## Ion density from a triangular voltage sweep

A gate and a degenerately doped silicon electrode enclose a SiO$_2$ film of thickness $d$ that contains mobile Na$^+$ ions. The following premises define the model:

- The ions carry charge $q>0$ each and $Q_m=qN_m$ per area. They stay in the oxide, have no binding energy at its interfaces, and keep thermal equilibrium throughout the sweep.
- Their own field is left out of their potential energy (dilute limit).
- The silicon surface potential is constant, so the oxide voltage is $V=V_G-V_0$ with a constant offset $V_0$.
- Leakage $I_L$ depends on $V_G$ alone. Current into the gate is positive.

### Data

The readings below are made up for this exercise and rounded as data are. The temperature is $T$ = 573 K, the thickness 100 nm, the gate area $A$ = 0.5 cm$^2$ and the sweep rate $r=|dV_G/dt|$ = 20 mV/s.

| $V_G$ (V) | $I_\text{up}$ (pA) | $I_\text{down}$ (pA) |
|---|---|---|
| −0.20 | 347.62 | −348.42 |
| −0.05 | 347.01 | −347.21 |
| 0.30 | 346.23 | −345.03 |

The curve of $(I_\text{up}-I_\text{down})/2$ against $V_G$ is symmetric about its peak at $V_p$ = −0.20 V. Standard errors are $\sigma_I$ = 0.01 pA for each current, $\sigma_p$ = 5 mV for $V_p$ and $\sigma_T$ = 1 K for $T$. All errors are independent; $A$, $r$, $d$ and the voltage differences in the table are taken as exact.

**Problem.** Infer $V_0$, the oxide capacitance per area $C_\text{ox}$, its relative permittivity and $N_m$. Find the standard error of $N_m$, and test the model with the middle row.

### The capacitance

Let $x$ run from the gate to the silicon. For an ion sheet of charge $\sigma$ at $x$, let $E_1$ and $E_2$ be the fields on its gate and silicon sides. Then $E_1x+E_2(d-x)=V$ and $\varepsilon(E_2-E_1)=\sigma$. The gate charge $\varepsilon E_1$ follows, and summing over sheets gives

$$Q_G=C_\text{ox}V-Q_m\left(1-\frac{\langle x\rangle}{d}\right),\qquad C_\text{ox}=\frac{\varepsilon}{d}.$$

An ion has potential energy $qV(1-x/d)$. With $v=qV/kT$ its Boltzmann weight is proportional to $e^{vx/d}$, hence

$$\frac{\langle x\rangle}{d}=\frac{1}{1-e^{-v}}-\frac1v .$$

Differentiation with respect to $V$ yields

$$C=\frac{dQ_G}{dV}=C_\text{ox}+S\,g(v),\qquad S=\frac{qQ_m}{kT},\qquad g(v)=\frac1{v^2}-\frac1{4\sinh^2(v/2)} .$$

The function $g$ is even, and near zero $g=1/12-v^2/240+\dots$. The ionic peak therefore lies at $V=0$ and has height $qQ_m/(12kT)$.

### Inversion

The symmetry centre gives $V_0=V_p$ = −0.20 V. Since $I_\text{up}=ArC+I_L$ and $I_\text{down}=-ArC+I_L$, the half-difference $I=(I_\text{up}-I_\text{down})/2=ArC$ is free of leakage. Number the rows 0, 1, 2, and let $v_j=q(V_{G,j}-V_p)/kT$. Rows 0 and 2 give

$$S=\frac{I_0-I_2}{ArD},\qquad D=\frac1{12}-g(v_2),\qquad N_m=\frac{kT\,S}{q^2},\qquad C_\text{ox}=\frac{I_0}{Ar}-\frac{S}{12}.$$

Here $I_0-I_2$ = 2.39 pA, $v_2$ = 10.13 and $g(v_2)$ = 0.00971. The results are

- $N_m$ = 1.000 × 10⁹ cm$^{-2}$,
- $C_\text{ox}$ = 34.531 nF/cm$^2$, with relative permittivity $C_\text{ox}d/\varepsilon_0$ = 3.900,
- an ionic peak of 271 pF/cm$^2$.

Had row 2 been taken as pure $C_\text{ox}$, the inferred $N_m$ would be multiplied by $12D$, which is a bias of −11.7 percent. The ionic tail must therefore be kept in the baseline.

### How the errors carry through

The difference $I_0-I_2$ contains four readings, each with coefficient $\pm1/2$. Its variance is $4(\sigma_I/2)^2=\sigma_I^2$.

Let the true offset be $V_p+\delta$. Row 0 then lies at $v=-q\delta/kT$, where $g$ changes in second order. Row 2 lies at $v_2-q\delta/kT$, so $D$ changes by $g'(v_2)\,q\delta/kT$ in first order. A temperature error acts through the factor $kT$ and through $v_2\propto1/T$. Together,

$$\frac{\delta N_m}{N_m}=\frac{\delta(I_0-I_2)}{I_0-I_2}-\frac{g'(v_2)}{D}\frac{q\,\delta}{kT}+\left[1-\frac{v_2g'(v_2)}{D}\right]\frac{\delta T}{T},$$

$$g'(v)=-\frac2{v^3}+\frac{\cosh(v/2)}{4\sinh^3(v/2)} .$$

The three standard contributions are 0.42, 0.26 and 0.22 percent. Added in quadrature they give 0.54 percent, or

$$\sigma_N=N_m\sqrt{e_I^2+e_p^2+e_T^2},$$

which is 5.4 × 10⁶ cm$^{-2}$. The current readings contribute the largest share.

### Two checks

With $w=[g(v_1)-g(v_2)]/D$, the model predicts $I_1=wI_0+(1-w)I_2$ = 347.116 pA. The measured half-difference is 347.110 pA. Each half-difference has variance $\sigma_I^2/2$, so current errors alone give the residual a standard error

$$\sigma_\text{res}=\sigma_I\sqrt{\frac{1+w^2+(1-w)^2}{2}},$$

which is 0.0087 pA. The residual is smaller than this, and the middle row is consistent with the model.

Does the model curve fixed by rows 0 and 2 also meet the middle reading? The half-difference $I=Ar[C_\text{ox}+S\,g(v)]$ is plotted against $V_G$ for $T$ = 573 K, $A$ = 0.5 cm$^2$ and $r$ = 20 mV/s, with the three measured values and the level $ArC_\text{ox}$ of the oxide alone. On this scale the middle point lies on the curve, while row 2 still stands 0.32 pA above the oxide level, on the tail of the ionic peak.

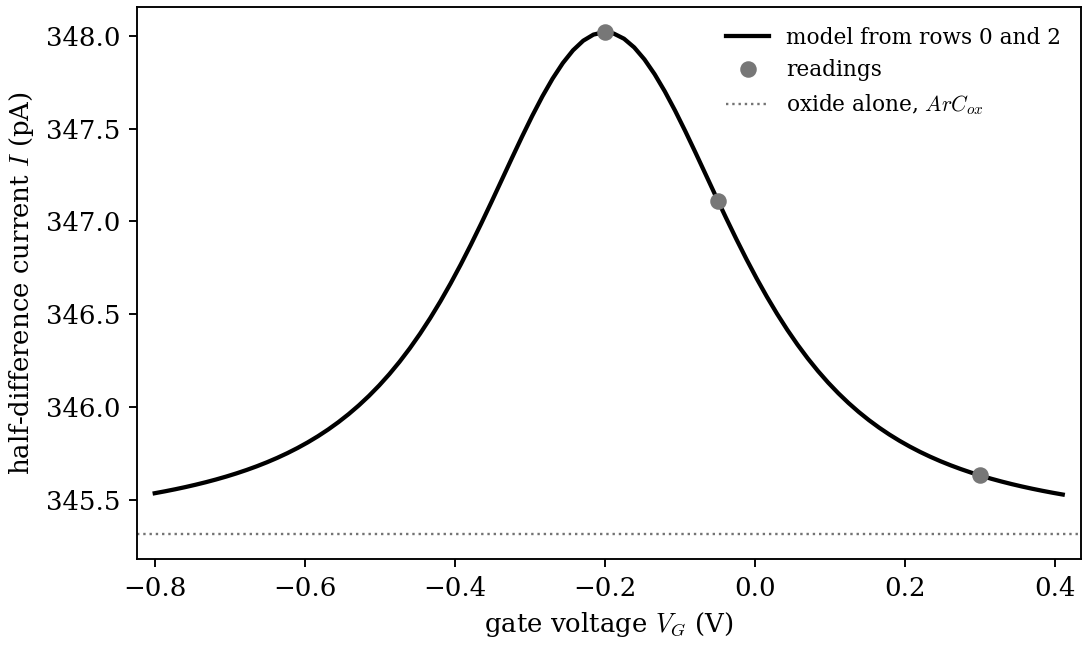

For the dilute premise, a sheet at $x$ between electrodes at equal potential raises the potential most at its own position, by $(\sigma/C_\text{ox})(x/d)(1-x/d)\le\sigma/(4C_\text{ox})$. Averaged over the gate area, the potential of all the ions together is thus at most $Q_m/(4C_\text{ox})$ = 1.16 mV, against $kT/q$ = 49.4 mV. Leaving this averaged potential out changes an unnormalised Boltzmann weight by at most 2.4 percent. The standard error $\sigma_N$ covers the data errors within the dilute model and does not include this approximation.